Holding the canting angle of Ni moments in NiO: quadratic penalty and augmented Lagrangian

PROBLEM

The energy of a canted antiferromagnet is to be found by holding the canting angle θ at a target θ₀ while the energy is minimised. Two methods are compared: a quadratic penalty alone, and the same penalty combined with a multiplier that is updated between minimisations.

Material data. NiO has the rock-salt structure, with type II antiferromagnetic order and a Néel temperature T_N = 523 K (compiled value, Fischer 2009). The Ni sites form a face-centred cubic lattice with cube edge a. Type II order means that the moments are parallel within a (111) plane and reverse from one such plane to the next.

Assumed model. Each Ni moment is a classical unit vector e. Each pair of second neighbours, separated by a along a cube axis, contributes an energy J e₁·e₂ with J > 0. All other couplings are set to zero. J is chosen so that the mean-field ordering temperature of the model equals T_N. The stiffnesses and energies below are therefore those of this model.

Conventions. The two sublattices A and B tilt uniformly towards a common direction:

e_A = (sin θ, 0, cos θ),  e_B = (sin θ, 0, −cos θ).

The collinear antiferromagnet has θ = 0. Energies are per Ni atom, at zero temperature, and measured from the collinear state. Angles enter the formulas in radians and are quoted in degrees where marked. A prime denotes d/dθ. The residual of the constraint is r = θ − θ₀.

The target is θ₀ = 10°, and the tolerance on |r| is ε = 0.01°.

(a) Find the canting energy E(θ) and its stiffness k at the minimum. Use the harmonic form of E in parts (b) to (d).

(b) Add the penalty L r². Find the residual, the penalty energy and the total stiffness for L = 0.1, 1, 10 and 100 eV/rad². What L meets the tolerance?

(c) Keep L = 1 eV/rad² and add a term V r. Starting from V = 0, replace V by V + 2Lr after each minimisation. How many minimisations meet the tolerance, and how is the energy at the target best recovered from the last one?

(d) Compare the costs of the two methods for a gradient solver with a fixed step. Assume that the solver also has to relax one uncoupled, unconstrained coordinate of stiffness k. Assume further that each minimisation runs until the errors in both coordinates have shrunk by a factor η = 1 × 10⁻⁶.

(e) Repeat the multiplier iteration with the full angular dependence of E, and find a condition on L for local convergence at any target angle.

SOLUTION

(a) Canting energy and stiffness

Put one Ni site at the origin. For every Ni site (x, y, z), the quantity (x + y + z)/a is an integer that numbers the (111) planes. A step of length a along a cube axis changes this integer by one, so all six second neighbours of a site belong to the opposite sublattice.

To fix J, let σ be the thermal average of a moment along its own sublattice direction. In the mean-field treatment each moment feels an aligning energy 6Jσ from its six neighbours. The Boltzmann average of a classical unit vector is the Langevin function, so

σ = coth u − 1/u,  with u = 6Jσ/(k_B T).

For small u the right side is u/3. A nonzero solution branches off from σ = 0 where 2J/(k_B T) = 1. Setting this temperature equal to T_N gives

J = k_B T_N/2 = 22.5 meV.

In the canted state e_A·e_B = sin²θ − cos²θ = −cos 2θ. Each bond is shared by two atoms, which leaves three bonds per Ni atom. Hence

E(θ) = 3J(1 − cos 2θ) = (k/2) sin²θ,  k = 12J.  (1)

The stiffness is k = 6k_B T_N = 0.270 eV/rad².

Expanding to second order about the unconstrained minimum θ* gives the harmonic form

E(θ) = (k/2)(θ − θ*)².  (2)

Here θ* = 0, but keeping the symbol makes the next steps valid for any coordinate with a quadratic energy and k > 0. Define the offset d = θ* − θ₀, so that θ − θ* = r − d. In this problem d = −0.1745 rad, and the harmonic energy at the target is

E₀ = (k/2)d² = 4.119 meV.

(b) The penalty alone

The function to be minimised is

F = (k/2)(r − d)² + L r²,  with L > 0.

Its derivative vanishes where k(r − d) + 2Lr = 0. Solving for r gives

r = ρd = k(θ* − θ₀)/(k + 2L),  with ρ = k/(k + 2L).  (3)

The second derivative is F″ = k + 2L. It is positive, so the stationary point is the minimum.

Since 0 < ρ < 1, the angle stops between θ* and θ₀. The reason is a balance of torques. Holding the moments at θ₀ requires a torque against the exchange coupling, but the penalty supplies the torque −2Lr, which is zero at r = 0. For d ≠ 0, every finite L thus leaves a residual.

Insert (3) into the two terms of F, and use 2L = k(1 − ρ)/ρ. The physical energy and the penalty energy P = L r² become

E = E₀(1 − ρ)²,
P = L k²d²/(k + 2L)² = E₀ρ(1 − ρ).  (4)

The product ρ(1 − ρ) peaks at ρ = 1/2. The penalty energy therefore rises with L up to L = k/2 = 0.135 eV/rad², where it equals E₀/4, and falls beyond that point. For L ≫ k,

r → kd/(2L),  P → k²d²/(4L).

In this limit both fall as 1/L, while the stiffness k + 2L grows linearly. Equations (3) and (4) give:

L (eV/rad²) | ρ | r (degrees) | P (meV) | k + 2L (eV/rad²)
0.1 | 0.575 | −5.75 | 1.01 | 0.470
1 | 0.119 | −1.19 | 0.432 | 2.27
10 | 0.0133 | −0.133 | 0.0542 | 20.3
100 | 0.00135 | −0.0135 | 0.00555 | 200.3

The first tenfold increase of L lowers P by a factor of 2.33. The last lowers it by a factor of 9.76, approaching the factor of ten of the 1/L law.

The penalty energy understates the error in the physical energy. From (4),

E₀ − E = E₀ρ(2 − ρ) = P[2 + k/(2L)],

which exceeds 2P. At L = 1 eV/rad² the moments reach 8.81°, and E = 3.20 meV lies 22.4 % below E₀.

The tolerance requires ρ|d| ≤ ε. By (3) this means

L ≥ (k/2)(|d|/ε − 1) = 135 eV/rad².

At this value the total stiffness is k|d|/ε, or 1000 times the physical stiffness.

(c) The augmented Lagrangian

A term linear in r supplies a torque that does not vanish at the target. Adding it to F gives the augmented Lagrangian

G = (k/2)(r − d)² + V r + L r².

The multiplier V, in eV/rad, is held fixed during each minimisation. A linear term has no curvature, so the stiffness remains k + 2L.

Number the minimisations n = 1, 2, …. Minimisation n uses the multiplier Vₙ₋₁, with V₀ = 0, and ends at the angle θₙ with residual rₙ. Its stationarity condition is

k(rₙ − d) + Vₙ₋₁ + 2L rₙ = 0.  (5)

Solving for the residual,

rₙ = (V∞ − Vₙ₋₁)/(k + 2L),  with V∞ = kd.  (6)

The residual vanishes when the multiplier equals V∞ = −E′(θ₀) = −47.2 meV/rad. The converged multiplier thus gives the slope of the constrained energy with respect to the target angle, with the sign reversed.

The update is

Vₙ = Vₙ₋₁ + 2L rₙ.  (7)

It hands the torque that the penalty has just supplied over to the linear term. Subtract (7) from V∞ and insert (6):

V∞ − Vₙ = (V∞ − Vₙ₋₁)[1 − 2L/(k + 2L)] = ρ(V∞ − Vₙ₋₁).

Each update multiplies the error of the multiplier by ρ. Starting from V₀ = 0, this recurrence and (6) give

Vₙ = kd(1 − ρⁿ),  rₙ = ρⁿd.  (8)

For k > 0 the iteration converges geometrically for every L > 0, with ratio ρ = k/(k + 2L). The update (7) is carried out from L and the measured residual, without knowledge of k.

With L = 1 eV/rad² the ratio is ρ = 0.119, and the sequence is:

n | θₙ (degrees) | rₙ (degrees) | Vₙ (meV/rad)
1 | 8.8090 | −1.19 | -41.57
2 | 9.8581 | −0.142 | -46.53
3 | 9.9831 | −0.0169 | -47.12
4 | 9.9980 | −0.00201 | -47.19

The first row is the pure penalty result of part (b). The tolerance is met when ρⁿ|d| ≤ ε, that is, when

n ≥ ln(|d|/ε)/ln(1/ρ) = 3.25.

Rounding up gives 4 minimisations, each at a stiffness of 2.27 eV/rad².

How large must L be to meet the tolerance in a given number of minimisations? The figure shows the residual |rₙ| = ρⁿ|d| against L for n = 1 to 4, at θ₀ = 10° and k = 0.270 eV/rad²; for L ≫ k the curves fall as 1/Lⁿ. The penalty alone (n = 1) reaches ε = 0.01° only at L = 135 eV/rad², while each update moves the crossing to smaller L, and at L = 1 eV/rad² the fourth curve is the first to lie below the tolerance.

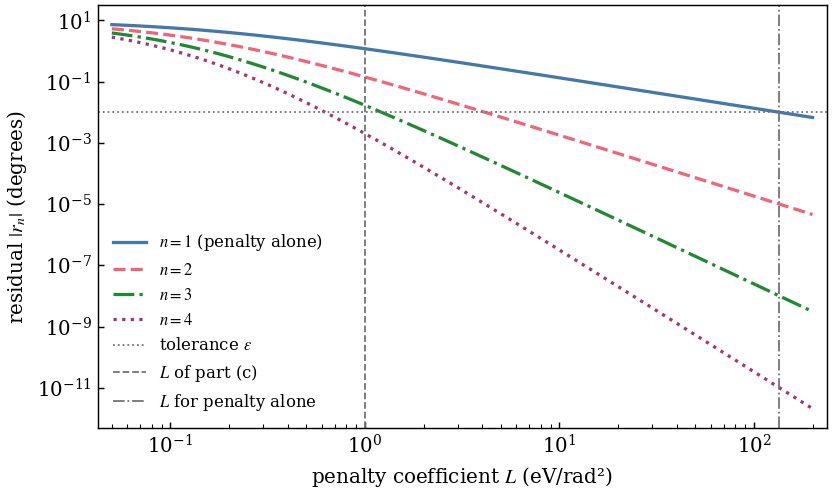

The multiplier also corrects the energy. Equations (5) and (7) together state that Vₙ = −E′(θₙ). Expanding the quadratic E about θₙ, with θ₀ − θₙ = −rₙ, gives

E₀ = E(θₙ) + Vₙrₙ + (k/2)rₙ².

The first two terms are known after minimisation n and its update. Their sum is the corrected energy

Ẽₙ = E(θₙ) + Vₙrₙ = E₀(1 − ρ²ⁿ).  (9)

The error of Ẽₙ is of second order in the residual. The uncorrected energy E(θₙ) = E₀(1 − ρⁿ)² has an error of first order. After the fourth minimisation, the uncorrected energy lies 0.00166 meV below E₀, and the corrected energy lies 1.67 × 10⁻⁷ meV below it.

For n = 1 the correction is V₁r₁ = 2Lr₁² = 2P. A pure penalty result is therefore corrected by adding twice the penalty energy to the physical energy. At L = 1 eV/rad² this gives 4.060 meV, which is 1.42 % below E₀.

(d) The cost of stiffness

The solver moves each coordinate by −γ times the gradient, with one step size γ for both coordinates. For a quadratic energy of stiffness c, the gradient is c times the distance from the minimum. Each step therefore multiplies that distance by 1 − γc.

The canting angle has c = k + 2L, and the unconstrained coordinate has c = k. Convergence requires |1 − γc| < 1 for both, so

0 < γ < 2/(k + 2L).

A large penalty forces a small step, and the small step slows the unconstrained coordinate. The best γ makes the two factors equal and opposite: a smaller step would slow the soft coordinate, and a larger one would increase the overshoot of the stiff coordinate. The condition 1 − γk = −[1 − γ(k + 2L)] gives

γ = 1/(k + L),  q = L/(k + L),

where q is the magnitude of both factors. Requiring qᴺ ≤ η, the number of steps per minimisation is the smallest integer N with

N ≥ ln(1/η)/ln(1 + k/L).  (10)

For L ≫ k the right side tends to (L/k) ln(1/η), so the cost grows in proportion to L.

In the comparison, every minimisation is charged N steps, and the number of minimisations is taken from (8).

Penalty alone: L = 135 eV/rad² gives q = 0.9980. The single minimisation takes 6908 steps.

Augmented Lagrangian: L = 1 eV/rad² gives q = 0.7871. The 4 minimisations take 58 steps each, or 232 in total.

For this model solver the multiplier method is cheaper by a factor of 30. As the tolerance is tightened at fixed η, the cost of the pure penalty grows as |d|/ε, because L must grow in that way. The cost of the multiplier method at fixed L grows as ln(|d|/ε).

(e) The full angular dependence

With the energy (1) in place of (2), the stationarity condition becomes

(k/2) sin 2θₙ + Vₙ₋₁ + 2L(θₙ − θ₀) = 0.  (11)

The curvature of G is k cos 2θ + 2L. For L > k/2 it is positive at every angle, so (11) has a single root, which is the minimum.

A fixed point of the update (7) has r = 0. By (11) its multiplier is

V∞ = −(k/2) sin 2θ₀ = −46.2 meV/rad.

The energy there is (k/2) sin²θ₀ = 4.077 meV, which is 1.0 % below the harmonic value.

To find the rate of convergence, linearise (11) about θ₀ and write c₀ = k cos 2θ₀ for the local stiffness. The result is rₙ = (V∞ − Vₙ₋₁)/(c₀ + 2L), which is (6) with c₀ in place of k in the denominator. Near the fixed point the convergence ratio is therefore

ρ₀ = c₀/(c₀ + 2L).  (12)

At θ₀ = 10° and L = 1 eV/rad² it equals 0.113. Solving (11) numerically from V₀ = 0 gives the successive residuals −1.17°, −0.133°, −0.0150° and −0.00170°. The ratio of the last two is 0.113, in agreement with (12), and the fourth minimisation is again the first to meet the tolerance.

For targets between π/4 and π/2 the local stiffness c₀ is negative, and two conditions must be distinguished. The target is a minimum of G with positive curvature at V = V∞ when c₀ + 2L > 0, that is, when L > |c₀|/2. The multiplier iteration contracts when |ρ₀| < 1, which requires |c₀| < 2L − |c₀|, or

L > |c₀|.

The second condition is the stricter one. When it holds, ρ₀ is negative and the residual alternates in sign near the fixed point. For a target of 60° with the same L, equation (12) gives ρ₀ = −0.0725.

Since |c₀| ≤ k, the choice L > k secures both a single minimum and local convergence of the multiplier at every target angle. The value L = 1 eV/rad² satisfies this condition for the model stiffness k = 0.270 eV/rad².